The Pusey–Barrett–Rudolph theorem

If independently prepared systems have independent physical states, a model that reproduces the quantum probabilities must assign non-overlapping distributions of physical states to any two distinct pure states.

Premises and conventions

A system has two preparation procedures, b = 0 and b = 1, which quantum theory describes by unit vectors |ψ₀⟩ and |ψ₁⟩. The two states are distinct, and the angle θ is defined by

|⟨ψ₀|ψ₁⟩| = cos θ,  0 < θ ≤ π/2.

For n copies of the system, a string of bits x = (x₁, …, xₙ) labels the preparation in which copy j undergoes procedure xⱼ. Its state |Ψ(x)⟩ is the tensor product whose j-th factor is |ψ₀⟩ if xⱼ = 0 and |ψ₁⟩ if xⱼ = 1. There are 2ⁿ such preparations. The premises on the underlying model are as follows.

P1, ontic states. Each system has a physical, or ontic, state λ in a measurable space Λ. Procedure b produces λ with a probability distribution that does not depend on the measurement made later. The two distributions are written as densities μ(λ|0) and μ(λ|1) with respect to a common measure dλ. By the Radon–Nikodym theorem, the sum of the two distributions serves as such a measure.

P2, preparation independence. The ontic state of n independently prepared systems is the list L = (λ₁, …, λₙ). With respect to dL = dλ₁ ⋯ dλₙ it has the product density

μₙ(L|x) = μ(λ₁|x₁) ⋯ μ(λₙ|xₙ).

P3, response functions. A measurement on the n systems gives outcome k with a probability ξ(k|L) that depends on the measurement and on L, and not otherwise on the preparation. The functions ξ are measurable, with ξ(k|L) ≥ 0 and Σₖ ξ(k|L) = 1, and they need not factorise over the systems. The probability of outcome k after preparation x is

P(k|x) = ∫ ξ(k|L) μₙ(L|x) dL.  (1)

P4, quantum statistics. For every n and every projective measurement on the n systems, the model has response functions for which (1) equals the Born probability.

The classical overlap of the two distributions is

ω = ∫ min[μ(λ|0), μ(λ|1)] dλ.  (2)

Since min(u, v) = (u + v − |u − v|)/2, it equals 1 − D, where D = ½ ∫ |μ(λ|0) − μ(λ|1)| dλ is the total variation distance.

Theorem

(a) Exclusion. If

tan(θ/2) ≥ 2^(1/n) − 1,  (3)

there is a projective measurement on the n copies, with 2ⁿ outcomes labelled by n-bit strings k, such that for every x the outcome k = x has Born probability zero in the state |Ψ(x)⟩. Each outcome thus excludes one product preparation.

(b) Overlap bound. Under P1–P3, if a measurement with 2ⁿ outcomes labelled in this way has P(x|x) ≤ ε for every x, then

ω ≤ 2 ε^(1/n).  (4)

(c) No overlap. Under P1–P4, ω = 0 for every pair of distinct pure states. The ontic state then determines, with probability one, which of the two states was prepared.

Proof

Step 1. A symmetric basis.

Choose the phase of |ψ₁⟩ so that ⟨ψ₀|ψ₁⟩ = cos θ. Write c = cos(θ/2), s = sin(θ/2) and t = s/c, so that 0 < t ≤ 1. The sum and the difference of the two states have squared norms 2 + 2 cos θ = 4c² and 2 − 2 cos θ = 4s². They are orthogonal because ⟨ψ₀|ψ₁⟩ is real. Hence

|e₀⟩ = (|ψ₀⟩ + |ψ₁⟩)/(2c),  |e₁⟩ = (|ψ₀⟩ − |ψ₁⟩)/(2s)

are orthonormal, and

|ψ₀⟩ = c|e₀⟩ + s|e₁⟩,  |ψ₁⟩ = c|e₀⟩ − s|e₁⟩.

For an n-bit string z, let |e(z)⟩ be the corresponding tensor product of the vectors |e₀⟩ and |e₁⟩, let |z| be the number of ones in z, and let x·z = Σⱼ xⱼzⱼ. Multiplying out the n factors gives

|Ψ(x)⟩ = cⁿ Σ_z (−1)^(x·z) t^|z| |e(z)⟩.  (5)

Step 2. A family of measurements.

Take two real angles α and β. Set φ(z) = α for the string of all zeros and φ(z) = β|z| for every other string, and define

|m(k)⟩ = 2^(−n/2) Σ_z (−1)^(k·z) exp[−iφ(z)] |e(z)⟩.  (6)

The phases φ cancel in the inner product of two such vectors:

⟨m(k)|m(l)⟩ = 2^(−n) Σ_z (−1)^(k·z + l·z) = 2^(−n) Πⱼ [1 + (−1)^(kⱼ + lⱼ)].

This is 1 if k = l and 0 otherwise. The 2ⁿ vectors (6) therefore form an orthonormal basis of the space spanned by the |e(z)⟩, and their projectors define a measurement on it. If the full Hilbert space is larger, add the projector on the orthogonal complement to any one outcome. By (5), this changes no probability for the states |Ψ(x)⟩.

Step 3. The amplitude of the outcome k = x.

In ⟨m(x)|Ψ(x)⟩ the signs from (5) and (6) multiply to 1, which leaves

⟨m(x)|Ψ(x)⟩ = 2^(−n/2) cⁿ Σ_z t^|z| exp[iφ(z)].

The string of all zeros contributes exp(iα) to the sum. For r = 1, …, n there are n!/[r!(n − r)!] strings with |z| = r, each contributing [t exp(iβ)]ʳ. By the binomial theorem,

⟨m(x)|Ψ(x)⟩ = 2^(−n/2) cⁿ [exp(iα) − 1 + (1 + t exp(iβ))ⁿ].  (7)

The right side does not depend on x. All 2ⁿ amplitudes therefore vanish together if

exp(iα) = f(β),  where f(β) = 1 − (1 + t exp(iβ))ⁿ.  (8)

Step 4. Existence of the angles.

A real α satisfying (8) exists whenever |f(β)| = 1. Condition (3) is equivalent to (1 + t)ⁿ ≥ 2, so

|f(0)| = (1 + t)ⁿ − 1 ≥ 1.

Since 0 < t ≤ 1,

|f(π)| = 1 − (1 − t)ⁿ ≤ 1.

The function |f(β)| is continuous, and the intermediate value theorem gives a β in [0, π] with |f(β)| = 1. With this β and α = arg f(β), the amplitude (7) is zero for every x. This proves (a).

Step 5. The overlap of the product distributions.

Let g(L) be the smallest of the 2ⁿ numbers μₙ(L|x) at a given L. By P2 each of them is a product of non-negative factors, and the bit in each factor can be chosen independently of the others. The smallest product is thus the product of the smallest factors:

g(L) = Πⱼ min[μ(λⱼ|0), μ(λⱼ|1)].

By Tonelli's theorem the integral of this non-negative product factorises, and (2) gives

∫ g(L) dL = ωⁿ.  (9)

Step 6. The bound.

Put k = x in (1), use μₙ(L|x) ≥ g(L), and sum over x. The response functions add up to 1, so with (9)

Σₓ P(x|x) ≥ ∫ [Σₓ ξ(x|L)] g(L) dL = ωⁿ.

The left side has 2ⁿ terms, each at most ε. Hence ωⁿ ≤ 2ⁿε, and taking the n-th root proves (b).

The factor 2 in (4) cannot be lowered under P1–P3. Let Λ consist of three points, named 0, 1 and ∗. Let procedure b give the point b with probability 1 − w and the point ∗ with probability w, so that ω = w. Let each system respond with kⱼ = 1 at the point 0, with kⱼ = 0 at the point 1, and with an independent fair random bit at ∗. Then P(x|x) = (w/2)ⁿ for every x, and (4) holds with equality for ε = (w/2)ⁿ.

Step 7. Vanishing overlap.

For distinct states t > 0, so every integer n ≥ ln 2/ln(1 + t) satisfies (3). For such an n, part (a) supplies a measurement for which P4 requires P(x|x) = 0 for every x. Part (b) with ε = 0 then gives ω = 0.

Let A be the set on which μ(λ|0) > μ(λ|1). Splitting the integral (2) between A and its complement gives

0 = ω = ∫_A μ(λ|1) dλ + ∫_(Λ∖A) μ(λ|0) dλ.

Both terms are non-negative, so both vanish. Procedure 0 therefore puts λ in A with probability one, and procedure 1 puts it outside A with probability one. This proves (c). ∎

Illustration: |0⟩ and |+⟩ on two calcium ions

Two ⁴⁰Ca⁺ ions are modelled as two-level systems, each with orthonormal internal states |0⟩ and |1⟩. Write |±⟩ = (|0⟩ ± |1⟩)/√2. Each ion is prepared independently in |ψ₀⟩ = |0⟩ or |ψ₁⟩ = |+⟩. Then cos θ = 1/√2 = 0.707, so θ = π/4 and

t = tan(π/8) = √2 − 1 = 0.414.

Condition (3) holds with equality for n = 2. Since f(0) = 1 − (√2)² = −1, equation (8) is solved by β = 0 and α = π.

The basis of Step 1 is |e₀⟩ = c|0⟩ + s|1⟩ and |e₁⟩ = s|0⟩ − c|1⟩. Equation (6) gives

|m(00)⟩ = ½ [−|e(00)⟩ + |e(01)⟩ + |e(10)⟩ + |e(11)⟩].

Its components along |00⟩ and |11⟩ are ±(sin θ − cos θ)/2 = 0. Those along |01⟩ and |10⟩ are both −(sin θ + cos θ)/2 = −1/√2.

The unitary map that keeps |e₀⟩ and reverses the sign of |e₁⟩ exchanges |0⟩ with |+⟩. It also exchanges |1⟩ = √2|+⟩ − |0⟩ with |−⟩ = √2|0⟩ − |+⟩. Applied to ion j, it flips the bit kⱼ in (6). The four measurement vectors are therefore

|m(00)⟩ = −(|0⟩|1⟩ + |1⟩|0⟩)/√2, orthogonal to |0⟩|0⟩,
|m(01)⟩ = −(|0⟩|−⟩ + |1⟩|+⟩)/√2, orthogonal to |0⟩|+⟩,
|m(10)⟩ = −(|+⟩|1⟩ + |−⟩|0⟩)/√2, orthogonal to |+⟩|0⟩,
|m(11)⟩ = −(|+⟩|−⟩ + |−⟩|+⟩)/√2, orthogonal to |+⟩|+⟩.

The inner products of |m(00)⟩ with the four preparations, in this order, are 0, −1/2, −1/2 and −1/√2. The same unitary map flips xⱼ in (5), so the Born probability Q of outcome k after preparation x depends just on the number d of positions in which k and x differ. For d = 0, 1, 2 it is 0, 1/4, 1/2.

To model an imperfect measurement, let the apparatus perform this projective measurement with probability 1 − p and report one of the four outcomes uniformly at random with probability p. The value p = 0.04 is an assumed parameter, and the resulting numbers belong to this model. The outcome probabilities become P = (1 − p)Q + p/4:

d = 0 (one outcome):  Q = 0,  P = 0.010
d = 1 (two outcomes):  Q = 1/4,  P = 0.250 each
d = 2 (one outcome):  Q = 1/2,  P = 0.490

The error is thus ε = p/4, and (4) with n = 2 reads ω ≤ 2√ε = √p.

For comparison, an error-free measurement on one ion, with outcome 0 along (|e₀⟩ − |e₁⟩)/√2 and outcome 1 along (|e₀⟩ + |e₁⟩)/√2, has P(b|b) = (c − s)²/2 = (1 − sin θ)/2. Equation (4) with n = 1 then gives ω ≤ 1 − sin θ = 0.293. The two-ion bound is the stronger of the two when p < (1 − sin θ)² = 0.0858, which the assumed value satisfies.

The two-ion bound √p is compared with the error-free one-ion bound 1 − sin θ in the figure, with the probability p of a random outcome varied and θ = π/4 held fixed. The one-ion bound stays at 0.293, while the two-ion bound lies below it for p < 0.0858 and reaches zero at p = 0. Because it rises as a square root, even the small assumed value p = 0.04 lifts it to 0.20.

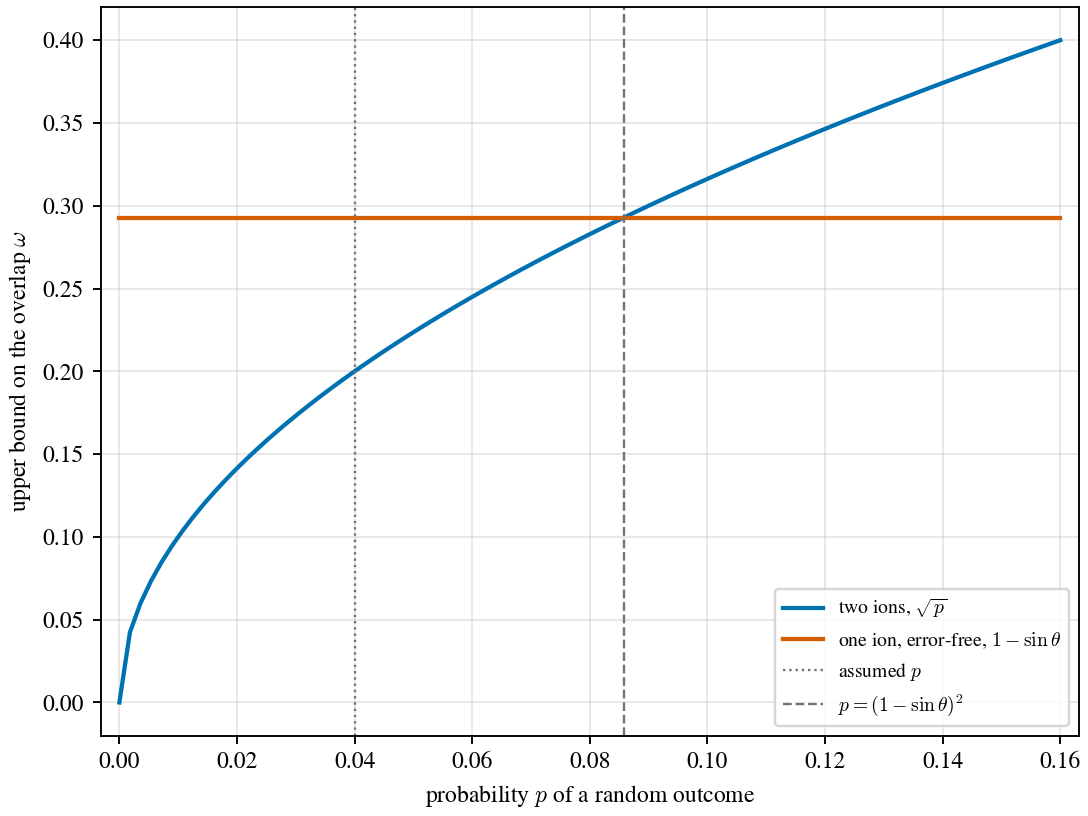

Any model that obeys P1–P3 and reproduces these two-ion probabilities has an overlap ω ≤ 0.20 between the ontic distributions of |0⟩ and |+⟩, and hence a total variation distance D ≥ 0.80.